# One torque angle for a spin-flip time of 20–50 ps

For the model GaAs quantum well plotted below, set the torque about 4° from [100], towards [010]. You want the steady current ratio $J_y/J_x$ to give the Rashba-to-Dresselhaus ratio $\alpha/\beta$, which works when the spin itself lies along [100]. Spin precession removes spin faster along one diagonal of the crystal than along the other, so the spin tilts away from the torque that creates it. Turning the torque compensates. The plot shows the error left in the ratio for three spin-flip relaxation times $\tau_s$, with $\alpha/\beta=2.125$.

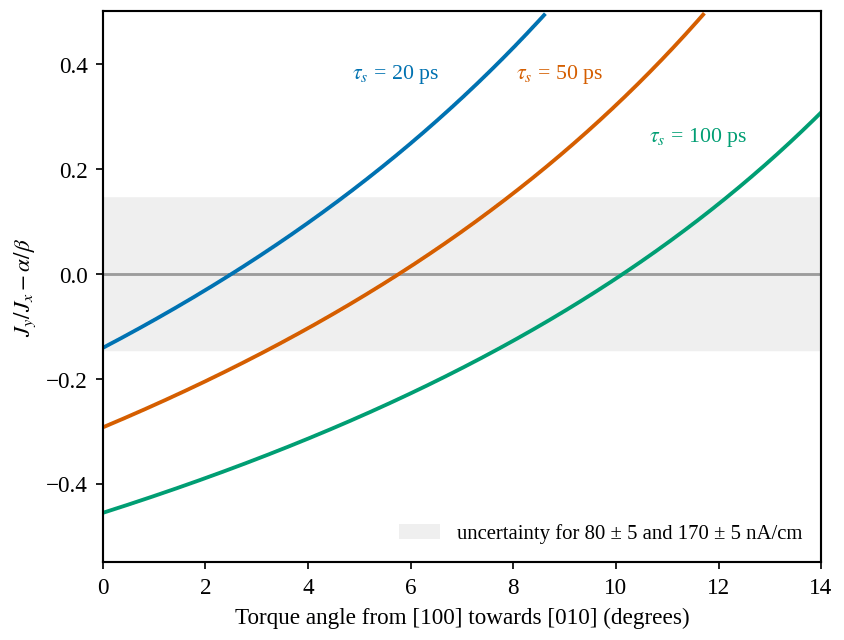

## Choosing the setting

The grey band is the uncertainty from your current readings. Mark the angle where the orange curve enters it from below, then the angle where the blue curve leaves through the top. Between those marks, both errors stay inside the band, and so do those for intermediate $\tau_s$.

At 4° the blue error is about $+0.10$ and the orange about $-0.10$. Relative to the true ratio, that is $0.10/2.125\approx5\%$ either way. Choosing either curve's zero crossing instead would perfect one case at the other's expense.

## If $\tau_s$ could reach 100 ps

Follow the teal curve to its entry into the band: blue has already left. No single angle covers the whole range from 20 to 100 ps, so measure $\tau_s$ first. The longer it is, the more the uneven precession loss matters beside the spin flips, and the further you must turn the torque.

The 4° belongs to this model well, because the curves keep $\alpha$, $\beta$ and the collision time fixed. With a longer collision time the turn is larger, and if $\alpha$ and $\beta$ have opposite signs it goes the other way. In your own well, measure the spin direction and adjust the torque until the spin points along [100]; then you don't need to know $\tau_s$ to choose the angle. Reading $\alpha/\beta$ from the currents still relies on paramagnetic centres to flip the spins, and at the modelled mobility the scattering theory is only rough.